# Raizer's mean-ion approximation for multistage ionisation

In a hot gas of an element with nuclear charge $Z$, the populations of the charge states $0,1,\dots,Z$ are linked by $Z$ Saha equations and by electrical neutrality. The mean-ion approximation reduces this system to a single equation for the mean charge, together with a Gaussian distribution of charges about that mean. At each question marked **Predict**, work out the next step before you read on.

## 1. Conventions and premises

Charges are counted in units of the elementary charge, and the neutral atom is the ion with $z=0$. Let $n_z$ be the number density of ions of charge $z$, and $n_e$ that of free electrons. The density of nuclei, the charge-state fractions and the mean charge are

$$n=\sum_{z=0}^{Z}n_z,\qquad p_z=\frac{n_z}{n},\qquad \bar z=\sum_{z=0}^{Z}z\,p_z .$$

Boltzmann's constant is $k$, Planck's constant is $h$ and the electron mass is $m_e$.

The ionisation energy $I_z$ is the energy needed to **create** charge $z$ from charge $z-1$, with both ions in their ground states and the released electron at rest. Thus $I_1$ ionises the neutral atom. With the ground state of the atom and a free electron at rest both assigned zero energy, the ground state of ion $z$ has the energy

$$E_z=\sum_{j=1}^{z}I_j,\qquad E_0=0 .$$

We call the sequence $I_1,\dots,I_Z$ the ladder, and adopt four premises.

- **P1. Equilibrium and neutrality.** The gas is uniform and in thermodynamic equilibrium at one temperature $T$. It is neutral, so $n_e=\bar z\,n$.
- **P2. Ideal classical gases.** The electrons and the ions of each charge form ideal, non-relativistic, non-degenerate gases. Interactions between the particles are omitted, so the $I_z$ do not depend on density. All ions are given the same mass.
- **P3. Equal weights.** Let $g_z$ be the internal partition function of ion $z$, with excitation energies measured from its own ground state. All ratios $g_z/g_{z-1}$ are set to one. The electron keeps its spin weight of 2.
- **P4. A smooth, rising ladder.** There is a smooth interpolating function $I(z)$ on $\tfrac12\le z\le Z+\tfrac12$, with $I'(z)>0$, that equals $I_z$ at the integers.

Three approximations, A1 to A3, will be stated where they enter.

## 2. One link of the chain

Consider a particle of mass $m$, ground-state energy $E$ and internal partition function $g$ in a volume $V$. Integration over its momentum $P$ gives the one-particle partition function

$$\zeta=g\,e^{-E/kT}\,\frac{V}{h^3}\int_0^\infty 4\pi P^2e^{-P^2/2mkT}\,dP=g\,e^{-E/kT}\,\frac{V}{\Lambda_m^3},$$

where $\Lambda_m=h/\sqrt{2\pi mkT}$ is the thermal wavelength. By P2, $N$ such particles have the Helmholtz free energy $F=-kT\ln(\zeta^N/N!)$. For large $N$, Stirling's formula $\ln N!\simeq N\ln N-N$ gives the chemical potential $\mu=\partial F/\partial N=-kT\ln(\zeta/N)$. For the ions and the electrons this reads

$$\mu_z=E_z+kT\ln\frac{n_z\Lambda_i^3}{g_z},\qquad \mu_e=kT\ln\frac{n_e\Lambda^3}{2}. \tag{1}$$

Here $\Lambda_i$ is the common thermal wavelength of the ions, and

$$\Lambda=\frac{h}{\sqrt{2\pi m_ekT}}$$

is that of the electrons. The electrons are non-degenerate, as P2 demands, when $n_e\Lambda^3\ll1$.

> **Predict.** An ion of charge $z-1$ turns into an ion of charge $z$ and a free electron. What condition does equilibrium place on the three chemical potentials, and which thermal wavelength survives in it?

One such event changes the free energy by $\mu_z+\mu_e-\mu_{z-1}$. At fixed $T$ and $V$ the free energy is a minimum in equilibrium, so this change vanishes. Insert (1) and use $E_z-E_{z-1}=I_z$. The ionic wavelength appears once on each side of the reaction and cancels, leaving

$$0=I_z+kT\ln\left(\frac{n_z}{n_{z-1}}\,\frac{g_{z-1}}{g_z}\,\frac{n_e\Lambda^3}{2}\right).$$

Taking the exponential gives the Saha equation for each link,

$$\frac{n_zn_e}{n_{z-1}}=\frac{2}{\Lambda^3}\,\frac{g_z}{g_{z-1}}\,e^{-I_z/kT},\qquad z=1,\dots,Z. \tag{2}$$

> **Predict.** With equal weights, what value must $I_z$ have for the charges $z-1$ and $z$ to be equally populated? Is it $kT$?

Define the energy

$$\psi=-\mu_e=kT\ln\frac{2}{n_e\Lambda^3}. \tag{3}$$

With P3, equation (2) becomes

$$\frac{p_z}{p_{z-1}}=\exp\frac{\psi-I_z}{kT}. \tag{4}$$

The two populations are equal when $I_z=\psi$. Removing an electron costs the energy $I_z$, while adding it to the electron gas lowers the free energy of that gas by $\psi$. For $n_e\Lambda^3\ll1$ the logarithm in (3) exceeds one, so the balance is struck at an ionisation energy above $kT$.

## 3. The full chain

Multiply the links (4) from 1 up to $z$. The ionisation energies in the exponent add up to $E_z$, and normalisation gives

$$p_z=\frac1\Xi\exp\frac{z\psi-E_z}{kT},\qquad \Xi=\sum_{z=0}^{Z}\exp\frac{z\psi-E_z}{kT}. \tag{5}$$

The single unknown $\psi$ now determines every population. It is fixed by neutrality: solving (3) for $n_e$ and setting $n_e=\bar zn$ gives

$$\sum_{z=0}^{Z}z\,p_z(\psi)=\frac{2}{n\Lambda^3}\,e^{-\psi/kT}. \tag{6}$$

We call (5) and (6) the full chain. Differentiating the mean of (5) gives

$$kT\,\frac{d\bar z}{d\psi}=\sum_z z^2p_z-\bar z^2=\operatorname{Var}(z)>0 . \tag{7}$$

The left side of (6) therefore rises with $\psi$, from 0 to $Z$, while the right side falls from infinity to zero. The full chain has one solution.

> **Predict.** Without evaluating any sum, use (4) to locate the most populated charge. Can the distribution have two separate peaks?

Suppose from now on that $I_1<\psi<I_Z$. According to (4), the population grows from $z-1$ to $z$ while $I_z<\psi$, and shrinks once $I_z>\psi$. The ladder rises, so the change from growth to decline happens once. There is a single peak, at the integer $z_*$ for which

$$I_{z_*}\le\psi\le I_{z_*+1}.$$

Moreover, $|\psi-I_z|$ grows with each further step away from the peak, so each step reduces the population by a larger factor than the step before. Both tails fall at least geometrically. This is the reason to expand the ladder about the place where it crosses $\psi$.

## 4. The half step and the Gaussian

> **Predict.** Let $\psi$ coincide with one rung, $\psi=I_j$. Is the middle of the peak at $j-\tfrac12$, at $j$ or at $j+\tfrac12$?

In this case (4) gives $p_{j-1}=p_j$. The two charges share the top of the distribution, and the middle of the peak is at $j-\tfrac12$. The energy $I_j$ belongs to the step between two charges, whose midpoint lies half a unit below the label $j$.

For general $\psi$ we accordingly define a real number $z_0$ by

$$I\!\left(z_0+\tfrac12\right)=\psi . \tag{8}$$

By P4 there is one such number. We now show that it is the centre of the distribution.

**A1. Local linearity.** Over the populated charges, the ladder is replaced by its tangent at $z_0+\tfrac12$.

With $x=z-z_0$ and the slope $s=I'(z_0+\tfrac12)$, this means

$$I_z=\psi+s\left(x-\tfrac12\right).$$

The logarithm of (4) is then

$$\ln p_z-\ln p_{z-1}=-\frac{s}{kT}\left(x-\tfrac12\right).$$

> **Predict.** Which function of $x$ increases by $x-\tfrac12$ when its argument goes from $x-1$ to $x$? What shape follows for $p_z$?

The function is $x^2/2$, because

$$\tfrac12x^2-\tfrac12(x-1)^2=x-\tfrac12 .$$

Hence $\ln p_z+sx^2/2kT$ has the same value at $z$ as at $z-1$, and so is constant along the chain. It follows that

$$p_z\propto\exp\left[-\frac{(z-z_0)^2}{2\sigma^2}\right],\qquad \sigma^2=\frac{kT}{s}. \tag{9}$$

The populations are the values of a Gaussian at the integers. The half step in (8) has removed every term linear in $x$ from the exponent, which makes $z_0$ the centre. At a given temperature, a steeper ladder gives a narrower distribution.

## 5. Continuous charge and the mean-ion equation

To normalise (9) and find its moments, we make two more approximations.

**A2. Distant ends.** The peak lies far from the neutral atom and from the bare nucleus, $z_0\gg\sigma$ and $Z-z_0\gg\sigma$, and the range of $z$ is extended to $\pm\infty$.

**A3. Continuous charge.** Sums over $z$ are replaced by integrals.

The normalising integral is

$$\int_{-\infty}^{\infty}e^{-x^2/2\sigma^2}\,dx=\sqrt{2\pi}\,\sigma .$$

Write $\langle\cdots\rangle_0$ for an average with this Gaussian weight. Odd moments vanish by symmetry. Integration by parts gives $\langle x^{r+2}\rangle_0=(r+1)\sigma^2\langle x^r\rangle_0$ for $r=0,1,2,\dots$, so that

$$\langle x\rangle_0=0,\qquad\langle x^2\rangle_0=\sigma^2,\qquad\langle x^4\rangle_0=3\sigma^4. \tag{10}$$

The mean charge is therefore $\bar z=z_0$, and the variance is $\sigma^2$.

> **Predict.** Equation (8) gives $z_0$ in terms of $\psi$, but $\psi$ depends on the electron density. Which premise closes the problem?

Neutrality does. Put $n_e=\bar zn$ into (3) and $z_0=\bar z$ into (8), and equate the two expressions for $\psi$. Writing $z_R$ for the mean charge in this approximation, we obtain **Raizer's mean-ion equation**

$$\boxed{\,I\!\left(z_R+\tfrac12\right)=kT\ln\frac{2}{z_R\,n\Lambda^3}\,} \tag{11}$$

together with the charge distribution

$$\boxed{\,p_z\simeq\frac{1}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(z-z_R)^2}{2\sigma^2}\right],\qquad\sigma^2=\frac{kT}{I'\!\left(z_R+\tfrac12\right)}\,} \tag{12}$$

These results rest on P1 to P4 and A1 to A3. The height of the ladder sets the mean, and its slope sets the width.

The left side of (11) rises with $z_R$. The right side falls, and tends to $+\infty$ as $z_R\to0$. There is thus one root between 0 and $Z$, provided that the left side exceeds the right at $z_R=Z$.

The sign of the half step is tied to the labelling of the ladder. If the energies are labelled by the charge before ionisation, $J(z)=I(z+1)$, the left side of (11) reads $J(z_R-\tfrac12)$.

## 6. The error of treating charge as continuous

> **Predict.** Must the distribution cover many charge states, $\sigma\gg1$, for A3 to hold?

Keep A1 and A2, but restore the sum over integers. The normalising sum of (9) is

$$S(z_0)=\sum_{z=-\infty}^{\infty}e^{-(z-z_0)^2/2\sigma^2}.$$

Differentiation with respect to $z_0$ at fixed $\sigma$ brings down a factor $(z-z_0)/\sigma^2$ in each term, which yields the mean. The variance follows from (7), since $d\psi=s\,dz_0$ on a linear ladder:

$$\bar z=z_0+\sigma^2\frac{d\ln S}{dz_0},\qquad\operatorname{Var}(z)=\sigma^2\frac{d\bar z}{dz_0}.$$

Poisson's summation formula applies to a smooth, rapidly decreasing function such as a Gaussian. It equates the sum over integers to the sum of the Fourier transform at the wavenumbers $2\pi\ell$, with $\ell$ an integer. For our Gaussian the transform at $2\pi\ell$ is $\sqrt{2\pi}\,\sigma\,e^{-2\pi^2\sigma^2\ell^2}e^{-2\pi i\ell z_0}$. Pairing $\ell$ with $-\ell$ gives

$$S=\sqrt{2\pi}\,\sigma\left[1+2\sum_{\ell=1}^{\infty}q^{\ell^2}\cos(2\pi\ell z_0)\right],\qquad q=e^{-2\pi^2\sigma^2}.$$

The leading term is the integral used in A3. To first order in $q$, the part of $\ln S$ that depends on $z_0$ is $2q\cos(2\pi z_0)$, and therefore

$$\bar z=z_0-4\pi\sigma^2q\sin(2\pi z_0),\qquad\operatorname{Var}(z)=\sigma^2\left[1-8\pi^2\sigma^2q\cos(2\pi z_0)\right]. \tag{13}$$

Both corrections carry the factor $e^{-2\pi^2\sigma^2}$. A sufficient condition for A3 is thus $2\pi^2\sigma^2\gg1$, which a width of one charge unit already meets.

## 7. The error of treating the ladder as straight

> **Predict.** Let the ladder curve upward, and let $\sigma$ be about one or larger. Does the mean lie above or below the root of (11)?

Keep A2 and A3, and carry the Taylor expansion of the ladder one term further. With $c=I''(z_0+\tfrac12)$,

$$I_z=\psi+s\left(x-\tfrac12\right)+\tfrac12c\left(x-\tfrac12\right)^2 .$$

To sum the new term, we need a function whose step from $x-1$ to $x$ is proportional to $(x-\tfrac12)^2$. Since $x^3-(x-1)^3=3(x-\tfrac12)^2+\tfrac14$, the function $x^3-x/4$ has the step $3(x-\tfrac12)^2$. The argument of Section 4 then gives

$$p_z\propto\exp\left[-\frac{x^2}{2\sigma^2}-\frac{c}{6kT}\left(x^3-\frac x4\right)\right]. \tag{14}$$

Expand this to first order in $c$ before integrating. The Gaussian is multiplied by $1-c\,(x^3-x/4)/6kT$. The added term is odd in $x$, so it changes neither the normalisation nor the second moment at this order. It does shift the mean. From (10) and $\sigma^2/kT=1/s$,

$$\delta\equiv\bar z-z_0=-\frac{c}{6kT}\left(3\sigma^4-\frac{\sigma^2}{4}\right)=-\frac{c}{2s}\left(\sigma^2-\frac1{12}\right). \tag{15}$$

The variance changes by no term of first order, since $\delta^2$ is of second order. At $|x|=\sigma$ the cubic term in the exponent of (14) has the magnitude $|c|\sigma/6s$. The expansion parameter behind A1 is therefore $|c|\sigma/s$, the fractional change of the slope over one standard deviation.

The shift $\delta$ holds at fixed $\psi$. A change of the mean charge also changes the electron density, and with it $\psi$. Inserting $z_0=\bar z-\delta$ in (8) and using neutrality gives

$$I\!\left(\bar z-\delta+\tfrac12\right)=kT\ln\frac{2}{\bar z\,n\Lambda^3}.$$

Set $\bar z=z_R+\Delta$, subtract (11), and keep terms of first order in $\delta$ and $\Delta$. The result is $s(\Delta-\delta)=-kT\Delta/z_R$, or

$$\Delta=\frac{\delta}{1+\sigma^2/z_R}=-\frac{c}{2s}\,\frac{\sigma^2-\tfrac1{12}}{1+\sigma^2/z_R}. \tag{16}$$

To this order $s$, $c$ and $\sigma$ may be evaluated with $z_0=z_R$. For $c>0$ and $\sigma$ about one or larger, (16) gives $\Delta<0$, so under A2 and A3 the mean lies below $z_R$: the ladder is steeper on the high side of the peak, so the populations fall faster there.

## 8. Numerical illustration: a model tin plasma

Take the tin plasma of an extreme-ultraviolet light source at $kT$ = 30 eV. We represent it by a model gas that obeys P1 to P4 and has the nuclear charge of tin, $Z$ = 50. The density of nuclei is assumed to be $n$ = 10¹⁹ cm⁻³, and the ladder is assumed to be

$$I(z)=az+bz^2,$$

with the assumed coefficients $a$ = 12 eV and $b$ = 0.6 eV. All the results below belong to this model and are not data for real tin.

**The mean charge.** The electron thermal wavelength is $\Lambda$ = 0.126 nm, which makes the constant $L=\ln(2/n\Lambda^3)$ equal to 11.50. The right side of (11) is $kT(L-\ln z_R)$. Solving the quadratic on the left for its positive root turns (11) into the iteration

$$z\;\longmapsto\;\frac{\sqrt{a^2+4b\,kT\,(L-\ln z)}-a}{2b}-\frac12 .$$

> **Predict.** Will successive values approach the root from one side, or alternate about it?

Near the root, a change $dz$ alters $\psi$ by $-kT\,dz/z_R$, and so alters the next value by $-kT\,dz/(sz_R)$. The map has the slope $-\sigma^2/z_R$. The values alternate, and they converge near the root if $\sigma^2<z_R$. Starting from $z=10$, we find 13.167, 12.874 and 12.898, and the limit is

**$z_R$ = 12.897.**

The electron density is then 1.29 × 10²⁰ cm⁻³, and $\psi$ = 268 eV, or 8.95 times $kT$. This lies between $I_{13}$ = 257 eV and $I_{14}$ = 286 eV, so the most populated charge is 13.

**The width.** The slope of the ladder is $s=a+2b(z_R+\tfrac12)$, which is 28.1 eV per unit charge. Equation (12) gives $\sigma^2$ = 1.069 and

**$\sigma$ = 1.034.**

**The conditions.** The quantities that control non-degeneracy and the three approximations are as follows.

- The degeneracy parameter $n_e\Lambda^3$ is 2.6 × 10⁻⁴.
- For A1, the curvature is $c=2b$, and $|c|\sigma/s$ is 0.044.
- For A2, the centre lies 12.5 standard deviations above zero and 35.9 below $Z$.
- For A3, the amplitude $4\pi\sigma^2q$ of the correction to the mean in (13) is 9.3 × 10⁻⁹.

> **Predict.** Compare the Gaussian with the full chain. Which gives the larger population at $z=10$, and which at $z=16$?

For this ladder the ground-state energies are

$$E_z=\tfrac12a\,z(z+1)+\tfrac16b\,z(z+1)(2z+1).$$

Solving (5) and (6) numerically with all charges from 0 to $Z$ gives the middle column of the table, and (12) gives the last.

| Charge $z$ | $p_z$, full chain | $p_z$, Gaussian |
|---|---|---|
| 10 | 0.0089 | 0.0076 |
| 11 | 0.0746 | 0.0717 |
| 12 | 0.2654 | 0.2650 |
| 13 | 0.3840 | 0.3840 |
| 14 | 0.2170 | 0.2183 |
| 15 | 0.0460 | 0.0487 |
| 16 | 0.0035 | 0.0043 |

The full chain lies above the Gaussian at $z=10$ and below it at $z=16$, as the cubic term in (14) requires for $c>0$.

The full chain has the variance 1.070 and the mean $\bar z$ = 12.877. Its mean differs from the mean-ion value by $\bar z-z_R$ = -0.0195, and the curvature formula (16) gives $\Delta$ = -0.0194. Dropping the half step from (11) would move the root to 13.359, an error of 0.48 charge units. With the half step, the single equation (11) reproduces the mean charge of the model to 0.15 per cent.

The temperature is varied in the figure, which shows the error $\bar z-z_R$ of the mean-ion equation for the same ladder at $n$ = 10¹⁹ cm⁻³. At high temperature the full chain follows the curvature formula (16), while at low temperature the peak is so narrow that A3 begins to fail and the error oscillates, as the third curve reproduces by adding to $\Delta$ the correction to the mean in (13), divided by the same neutrality factor $1+\sigma^2/z_R$. Over the whole range shown, (11) stays within a few hundredths of a charge unit of the full chain.

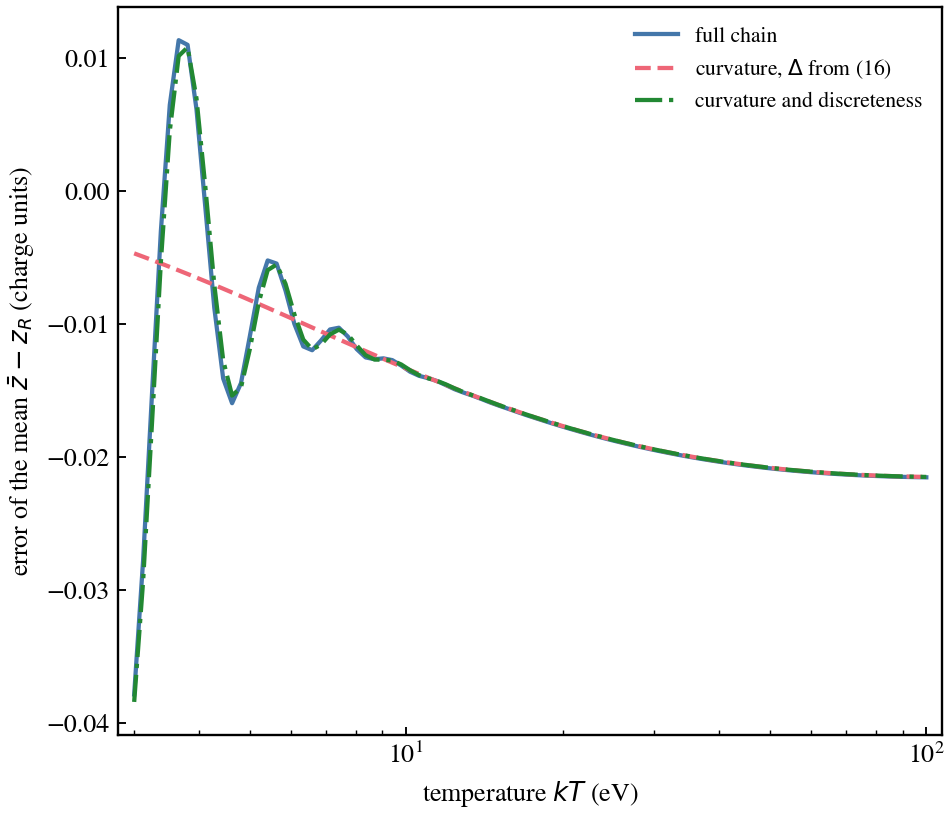

